Kinetic versus potential exchange in the two-site model

The singlet–triplet splitting of two electrons in two orthogonal orbitals has two parts of opposite sign. Hopping lowers the singlet (kinetic exchange), while the Coulomb exchange integral lowers the triplet (potential, or direct, exchange). We write J = E_T − E_S, where E_T is the triplet energy and E_S the lowest singlet energy, so J > 0 means that the singlet lies lower.

1. The model

Two electrons of effective mass m move in a real confining potential v(r) with two wells, a and b, which a reflection interchanges. There is no magnetic field and no spin–orbit coupling. The Hamiltonian is

H = h(1) + h(2) + w,   h = ½ p²/m + v(r),   w = e²/(4πκε₀|r₁ − r₂|),   (1)

with κ the relative permittivity of the host.

The model keeps one real orbital per well. The two orbitals, φ_a and φ_b, are orthonormal and are mirror images of each other. By the Pauli principle a single orbital cannot hold a triplet, so this is the smallest basis with a singlet–triplet splitting. Its four spin orbitals give six two-electron states.

Let c†(iσ) create an electron with spin σ in orbital i. Within this basis,

H = Σ h_ij c†(iσ) c(jσ) + ½ Σ (ij|kl) c†(iσ) c†(kτ) c(lτ) c(jσ),

where the sums run over all orbital and spin labels, h_ij = ⟨φ_i|h|φ_j⟩, and

(ij|kl) = ∫∫ φ_i(r₁) φ_j(r₁) w φ_k(r₂) φ_l(r₂) d³r₁ d³r₂.

Because the orbitals are real and equivalent, six parameters fix all these integrals:

h₀ = h_aa = h_bb, the orbital energy
t₀ = −h_ab, the bare hopping
U₀ = (aa|aa) = (bb|bb), the on-site repulsion
V = (aa|bb), the repulsion between the sites
K = (ab|ab) = (ab|ba), the direct exchange
X = (aa|ab) = (bb|ab), the Coulomb correction to the hopping

Define the effective hopping and the net on-site repulsion as

t = t₀ − X,   U = U₀ − V.

K is the Coulomb integral of the density φ_a φ_b with itself, and U is half the Coulomb integral of φ_a² − φ_b² with itself. The Fourier transform of w is positive, so neither K nor U can be negative. We take U > 2·K as a further premise.

2. The Hamiltonian matrix

H does not act on spin, so we can diagonalise it on spatial functions and attach the spin afterwards. Write |ij⟩ for φ_i(r₁) φ_j(r₂). Then

⟨ik|H|jl⟩ = h_ij δ_kl + δ_ij h_kl + (ij|kl).

From here on, energies are measured from 2h₀ + V. In the order |aa⟩, |ab⟩, |ba⟩, |bb⟩ the matrix is

[  U   −t   −t    K ]
[ −t    0    K   −t ]
[ −t    K    0   −t ]
[  K   −t   −t    U ]

K enters twice. It swaps the electrons between the sites, and it moves a pair from one site to the other.

The total state of two fermions is antisymmetric. A symmetric spatial function therefore takes the spin singlet, and an antisymmetric one takes any of the three triplet spin states. The combinations with definite exchange and reflection symmetry are

|T⟩ = (|ab⟩ − |ba⟩)/√2, triplet, diagonal energy −K
|C⟩ = (|ab⟩ + |ba⟩)/√2, covalent singlet, diagonal energy K
|D₊⟩ = (|aa⟩ + |bb⟩)/√2, even ionic singlet, diagonal energy U + K
|D₋⟩ = (|aa⟩ − |bb⟩)/√2, odd ionic singlet, diagonal energy U − K

In |T⟩ the two hopping amplitudes into a doubly occupied site cancel: ⟨aa|H|T⟩ = (−t + t)/√2 = 0. In |C⟩ they add, and ⟨D₊|H|C⟩ = −2t. All other elements between different combinations vanish. Thus |T⟩ and |D₋⟩ are eigenstates, and what remains is the block of |C⟩ and |D₊⟩:

[  K     −2t   ]
[ −2t   U + K ]

3. Solution in closed form

Write an eigenvalue of this block as K − x. The secular equation is

x(U + x) = 4t².   (2)

Its non-negative root is the kinetic exchange,

J_kin = [√(U² + 16t²) − U]/2,   (3)

and its other root is −U − J_kin. The six states have the energies

lower even singlet: E_S = K − J_kin
triplet (three states): E_T = −K
odd singlet: U − K
upper even singlet: U + K + J_kin

Since U > 2·K, the lower even singlet and the triplet are the four lowest states. Their splitting is

J = E_T − E_S = [√(U² + 16t²) − U]/2 − 2·K.   (4)

Within the two-orbital basis, (4) holds for any t. The first term is non-negative and favours the singlet. The second, the potential exchange −2·K, favours the triplet.

For t ≠ 0 the lower singlet is proportional to 2t|C⟩ + J_kin|D₊⟩. With (2), the probability of finding both electrons on the same site is

P = J_kin²/(4t² + J_kin²) = J_kin/(U + 2J_kin).

The singlet thus gains its kinetic exchange by admixing double occupancy, which the triplet lacks.

The four lowest states can be represented by two spins ½, s_a and s_b, in units of ħ. The product s_a·s_b is 1/4 in the triplet and −3/4 in the singlet, so their energies are reproduced by the Heisenberg Hamiltonian

H_spin = (E_S + 3E_T)/4 + J s_a·s_b.

The two contributions cancel when J_kin = 2·K. Putting x = 2·K in (2) shows that this happens at |t| = t_c, with

t_c = √[K(U + 2·K)/2].   (5)

J_kin increases with |t|, so J is positive above t_c and negative below it.

4. Comparison with the general statement

Take any real orthonormal basis that contains φ_a and φ_b, and form symmetrised and antisymmetrised products, with |aa⟩ and |bb⟩ combined into |D₊⟩ and |D₋⟩ as in section 2. Treat the diagonal of H in this two-electron basis as the unperturbed Hamiltonian, and suppose that no state coupled to |C⟩ or |T⟩ is degenerate with it. Second-order perturbation theory gives the splitting of the levels that grow out of these two states as

J₂ = −2·K + Σ_n |H_nC|²/(H_nn − H_CC) − Σ_m |H_mT|²/(H_mm − H_TT),   (6)

where n runs over the other symmetric states and m over the other antisymmetric ones. The first term is H_TT − H_CC, the potential exchange. The sums are the contribution of virtual transitions.

In the two-site model the second sum is empty. The first has one nonzero term, that of |D₊⟩, with matrix element −2t and denominator (U + K) − K = U. Hence

J₂ = 4t²/U − 2·K.   (7)

Dividing (2) by U gives 4t²/U = J_kin + J_kin²/U, and therefore J_kin ≤ 4t²/U. The difference between (7) and (4) follows:

0 ≤ J₂ − J = J_kin²/U ≤ 16t⁴/U³.   (8)

So 4t²/U exceeds J_kin by the fraction J_kin/U, which is at most 4t²/U². For U ≫ |t| the closed form (4) tends to (7).

5. Numbers for a model double quantum dot

Consider two gate-defined dots in a semiconductor, with one orbital each. We assume U₀ = 5 meV, V = 1 meV, K = 0.01 meV, t₀ = 0.25 meV and X = 0.05 meV. These are independent model parameters, and the results belong to the model. They give U = 4.0 meV and t = 0.20 meV, and the levels are

lower even singlet: -0.0296 meV
triplet: -0.0100 meV
odd singlet: 3.9900 meV
upper even singlet: 4.0496 meV

The kinetic exchange is 0.0396 meV, obtained with a double occupancy of P = 0.97 %. Subtracting 2·K = 0.0200 meV leaves J = 0.0196 meV, against J₂ = 0.0200 meV. The second-order value overestimates J_kin by 0.99 %. It overestimates J by the larger fraction 2.0 %, because the two contributions to J partly cancel.

Varying t at fixed U and K gives, with all energies in meV:

t | J_kin | J from (4) | J₂ from (7) | P in %
0.1 | 0.009975 | −0.01002 | −0.01000 | 0.248
0.2 | 0.03961 | 0.01961 | 0.02000 | 0.971
0.5 | 0.2361 | 0.2161 | 0.2300 | 5.28
1.0 | 0.8284 | 0.8084 | 0.9800 | 14.6
2.0 | 2.472 | 2.452 | 3.980 | 27.6

The gap between J₂ and J widens with t, as (8) requires. J changes sign between the first two rows, at t_c = 0.1418 meV from (5). Equation (7) places the zero at √(KU/2) = 0.1414 meV.

The closed form (3) for J_kin is compared with its second-order value 4t²/U as a function of t, on logarithmic axes and at fixed U = 4.0 meV and K = 0.01 meV. The two curves nearly coincide where they cross the horizontal line 2·K, which is why J and J₂ change sign at almost the same hopping. As t becomes comparable to U, J_kin grows more slowly than t² and falls well below the second-order value.

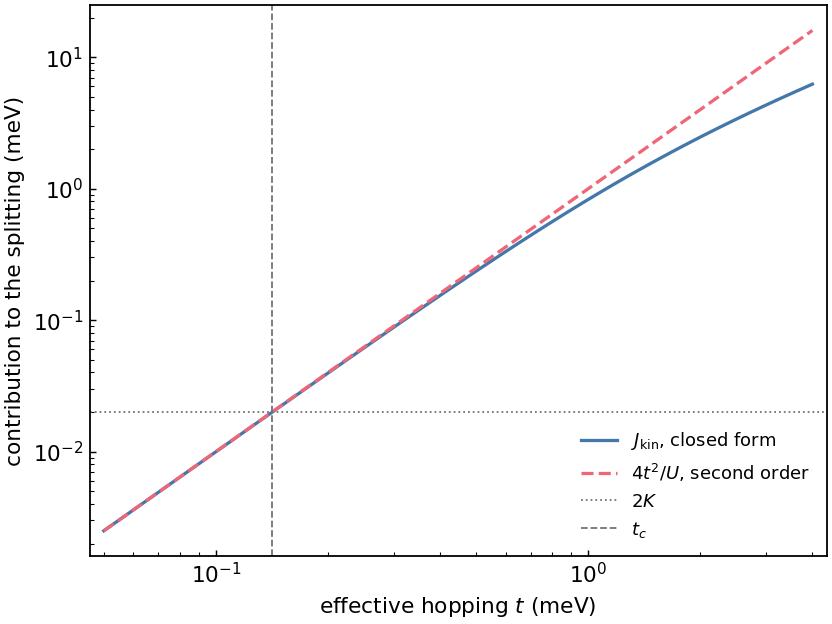

6. Meaning of a negative J

The Hamiltonian (1) has a real, local, confining potential and no magnetic field. By the nodeless-ground-state theorem, its lowest spatial eigenfunction in the full Hilbert space is nondegenerate and does not change sign. That function cannot be antisymmetric, so the ground state of (1) is a singlet. The negative J for |t| < t_c is therefore an ordering within the two-orbital model at the chosen parameters, and it does not imply a triplet ground state of (1).